# Rigid units, shared vertices and the condition for a strain-free random network

**Problem.** A network in $d$ dimensions is built from identical rigid units. Each unit has $V$ vertices that span $\delta$ dimensions, and each vertex is shared by $C$ units.

(a) Derive the freedom per vertex, $f$.
(b) Show that a strain-free random network needs $f\ge 0$.
(c) Obtain from this the limits on $C$ and $V$ contained in Zachariasen's rules.
(d) Apply the result to silicon nitride, Si₃N₄, built from SiN₄ tetrahedra with $C=3$.

## Premises and conventions

1. **Units.** The integers satisfy $1\le\delta\le d$ and $V\ge\delta+1$. A unit may move as a rigid body but may not change its shape. An atom at the centre of a unit is fixed relative to the vertices, so it adds no freedom and is left out of the count.
2. **Joints.** Units are joined at common vertices and turn freely about them. No other forces or constraints are imposed.
3. **Cell.** The network is represented by a periodic cell with $N$ vertices and $n$ units. The cell vectors, the columns of an invertible $d\times d$ matrix $A$, are free to change. If the vertices differ in the number of units they join, $C$ denotes the mean over vertices.
4. **Strain-free** means that every unit has its prescribed shape.
5. **Random** means here that the linear constraint equations of all units, taken at the strain-free configuration, are linearly independent, and that networks of this kind exist for arbitrarily large $N$ at the same $d,\delta,V,C$.

Premise 5 has a direct meaning. Let $J$ be the matrix of the constraint equations, with $M$ rows, and let $u$ collect the velocities of the vertices and of the cell vectors. If the rows are independent, $Ju=b$ has a solution for every $b$. Any set of small shape errors can then be removed, to first order, by moving the vertices and the cell vectors.

## Step 1. Independent motions of one rigid unit

Let the vertices of a unit be at $x_1,\dots,x_V$. Differentiating a translation plus a rotation gives the velocities of a rigid motion,

$$v_k=t+\Omega\,(x_k-x_1),\qquad \Omega^{T}=-\Omega ,$$

where $t$ is any vector with $d$ components. The antisymmetry of $\Omega$ follows from differentiating $R^TR=1$ at $R=1$.

Choose axes such that the first $\delta$ of them span the unit. The vectors $x_k-x_1$ then have components along these axes alone, so the velocities depend only on the first $\delta$ columns of $\Omega$. Because the vectors $x_k-x_1$ span all $\delta$ directions, different choices of these columns give different velocities.

In column $j$, the diagonal entry is zero and the entries above it are fixed by the earlier columns. This leaves $d-j$ new entries. The number of independent motions is therefore

$$r=d+\sum_{j=1}^{\delta}(d-j)=d(\delta+1)-\frac{\delta(\delta+1)}{2}.$$

For a tetrahedron in three dimensions, $r=12-6=6$: three translations and three rotations. For a rod, $\delta=1$ and $r=6-1=5$, because a rotation about the rod's own axis moves neither end.

## Step 2. Constraints imposed by one unit

Unconnected vertices would have $dV$ velocity components. The permitted velocities form a subspace of dimension $r$. A subspace of dimension $r$ in a space of dimension $dV$ is fixed by $dV-r$ independent linear equations, so each unit imposes

$$c=dV-d(\delta+1)+\frac{\delta(\delta+1)}{2}$$

constraints. To separate the part that acts within the span of the unit, write $d=\delta+(d-\delta)$ in the factor multiplying $V-\delta-1$:

$$c=\delta(V-\delta-1)+\frac{\delta(\delta+1)}{2}+(d-\delta)(V-\delta-1).$$

Since $-\delta(\delta+1)+\tfrac12\delta(\delta+1)=-\tfrac12\delta(\delta+1)$, this becomes

$$c=\delta V-\frac{\delta(\delta+1)}{2}+(d-\delta)(V-\delta-1).$$

The last term counts the conditions that keep the surplus vertices in the span of the unit. It vanishes in two cases:

- the unit has the full dimension of space, $\delta=d$;
- the unit is a simplex, $V=\delta+1$, such as a rod, a triangle or a tetrahedron.

## Step 3. From units to vertices

Count the pairs (unit, vertex of that unit) in one cell. Each of the $n$ units contributes $V$ pairs, and each of the $N$ vertices contributes $C$ pairs on average. Both counts give the same total:

$$nV=NC,\qquad \frac{n}{N}=\frac{C}{V}.$$

The number of constraints in the cell is $M=nc$, so there are $M/N=Cc/V$ constraints per vertex.

## Step 4. Freedom per vertex

Define $f$ as the number of coordinates minus the number of constraints, per vertex:

$$f=\frac{dN-M}{N}=d-\frac{C\,c}{V}.$$

Inserting $c$ from Step 2 gives

$$f=d-C\left[\delta-\frac{\delta(\delta+1)}{2V}+\frac{(d-\delta)(V-\delta-1)}{V}\right].$$

For units with $\delta=d$ or $V=\delta+1$ this reduces to

$$\boxed{\,f=d-C\left[\delta-\frac{\delta(\delta+1)}{2V}\right]\,}$$

This answers part (a).

## Step 5. Why a strain-free random network needs $f\ge 0$

The unknown velocities are those of the $N$ vertices and of the $d$ cell vectors, $dN+d^2$ components in all. The velocity of every periodic copy of a vertex is a linear function of them, so each constraint is one row of $J$.

Some motions satisfy every constraint, whatever the network. They move the whole structure as a rigid body:

$$v_i=t+\Omega p_i,\qquad \dot A=\Omega A ,$$

with $p_i$ the position of vertex $i$. There are $d$ parameters in $t$ and $d(d-1)/2$ in $\Omega$. These motions are linearly independent: if $\dot A=0$, then $\Omega=0$ because $A$ is invertible, and $v_i=0$ then requires $t=0$. The null space of $J$ thus has dimension at least $d(d+1)/2$, and

$$\operatorname{rank}J\le dN+d^2-\frac{d(d+1)}{2}=dN+\frac{d(d-1)}{2}.$$

By premise 5 the $M$ rows are independent, so $\operatorname{rank}J=M$. With $M=(d-f)N$ from Step 4,

$$(d-f)N\le dN+\frac{d(d-1)}{2}\quad\Longrightarrow\quad f\ge-\frac{d(d-1)}{2N}.$$

The value of $f$ depends on $d,\delta,V,C$ and not on $N$. The inequality has to hold for arbitrarily large $N$, and its right side tends to zero. Hence

$$\boxed{\,f\ge 0\,}$$

This answers part (b). The condition is necessary; the argument does not show that it is sufficient.

If $f<0$, the same bound on the rank gives a minimum for the number $s=M-\operatorname{rank}J$ of dependencies among the constraints:

$$s\ge -fN-\frac{d(d-1)}{2}.$$

A strain-free arrangement with $f<0$ is therefore not excluded, but once the right side is positive it must have dependent constraints and so cannot be random in the sense of premise 5.

## Step 6. Why the units share corners

Suppose two units share an edge, that is, the same two vertices $i$ and $j$. Rigidity of either unit implies

$$(x_i-x_j)\cdot(v_i-v_j)=0,$$

because $w\cdot\Omega w=0$ for every vector $w$ when $\Omega$ is antisymmetric. This equation is a combination of the rows belonging to the first unit, and also a combination of the rows belonging to the second. Subtracting the two combinations gives zero with coefficients that are not all zero, so the rows are dependent. This contradicts premise 5. A shared face contains shared edges and is excluded in the same way. What remains is sharing of single corners.

## Step 7. Limits on $C$ and $V$

For polyhedra in three dimensions, $d=\delta=3$ and $V\ge4$. The boxed formula becomes

$$f=3-C\left(3-\frac{6}{V}\right)=3-\frac{3C(V-2)}{V}.$$

The condition $f\ge0$ is then equivalent to

$$C\le\frac{V}{V-2}=1+\frac{2}{V-2}.$$

The right side falls as $V$ grows. Its largest value, reached at $V=4$, is 2. Two statements follow.

- **Sharing.** For polyhedral units the mean number of units meeting at a vertex is at most two.
- **Coordination.** If $C=2$, the inequality requires $2(V-2)\le V$, hence $V\le4$. Tetrahedra are the polyhedra that satisfy it, and they do so with $f=0$.

For triangles, $\delta=2$ and $V=3$. The bracket in the boxed formula is $2-1=1$, so $f=3-C$.

The freedom per vertex $f$ is plotted against the mean number $C$ of units meeting at a vertex, for triangles, tetrahedra and octahedra in three dimensions. Each line falls as $C$ grows and reaches the limit $f=0$ at $C=3$ for triangles, at $C=2$ for tetrahedra and at $C=3/2$ for octahedra. Below the limit a strain-free random network is excluded.

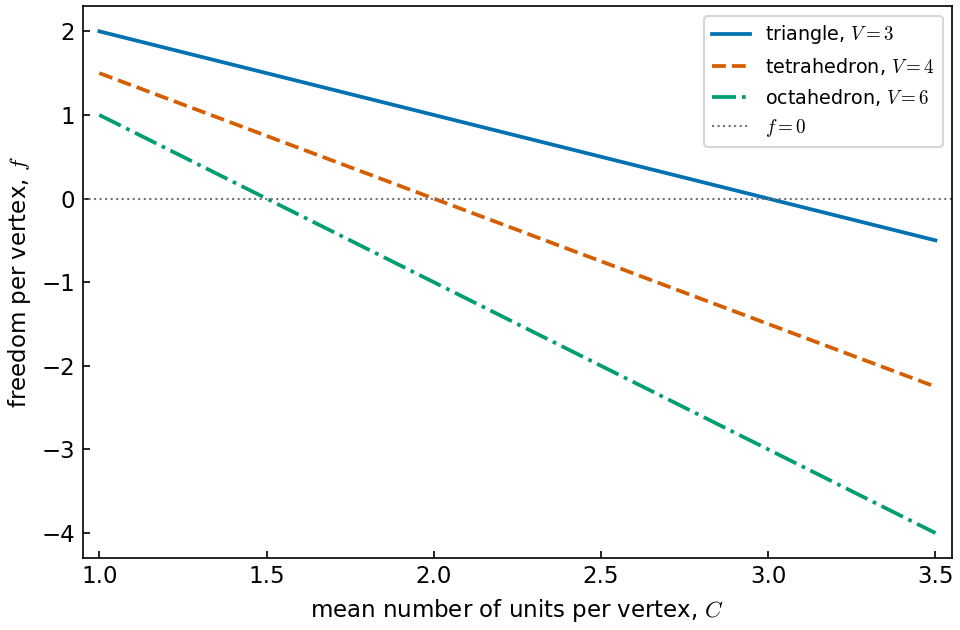

| Unit in three dimensions | $\delta$ | $V$ | $C$ | $f$ | $f\ge0$? |
|---|---|---|---|---|---|
| Triangle | 2 | 3 | 2 | 1 | yes |
| Tetrahedron | 3 | 4 | 2 | 0 | yes |
| Octahedron | 3 | 6 | 2 | −1 | no |
| Tetrahedron | 3 | 4 | 3 | −3/2 | no |

Three of Zachariasen's rules state that an anion is linked to no more than two cations, that the number of anions around a cation is small, and that the polyhedra share corners and not edges or faces. For networks of identical polyhedra, the first corresponds to the bound on $C$, the second to the bound on $V$ at $C=2$, and the third to Step 6. This answers part (c).

## Step 8. Numerical illustration: silicon nitride

In the model network of Si₃N₄ each silicon atom is the centre of a rigid tetrahedron, and each nitrogen atom is a vertex shared by three tetrahedra. The composition agrees with this: $n/N=C/V=3/4$, which is the ratio of silicon to nitrogen.

The freedom per nitrogen atom is

$$f=3-3\left(3-\frac{12}{8}\right),$$

which equals −1.5. The condition $f\ge0$ is violated.

Take a periodic model cell with an assumed number of 300 tetrahedra. The count proceeds as follows.

- Nitrogen vertices: $N=4n/3=$ 400.
- Unknown velocity components, including the cell vectors: $3N+9=$ 1209.
- Constraints, six per tetrahedron: $M=6n=$ 1800.
- Largest possible rank of $J$: $3N+3=$ 1203.
- Smallest possible number of dependencies: $s\ge M-(3N+3)=$ 597.

The formula of Step 5, $s\ge-fN-3$, gives the same number. A set of small shape errors $b$ in this cell can be removed to first order only if it satisfies at least 597 independent linear conditions.

**Answer to (d).** With $C=3$ the tetrahedral network has $f=$ −1.5 per nitrogen atom. Under the stated premises, Si₃N₄ built from rigid, identical SiN₄ tetrahedra cannot form a strain-free random network.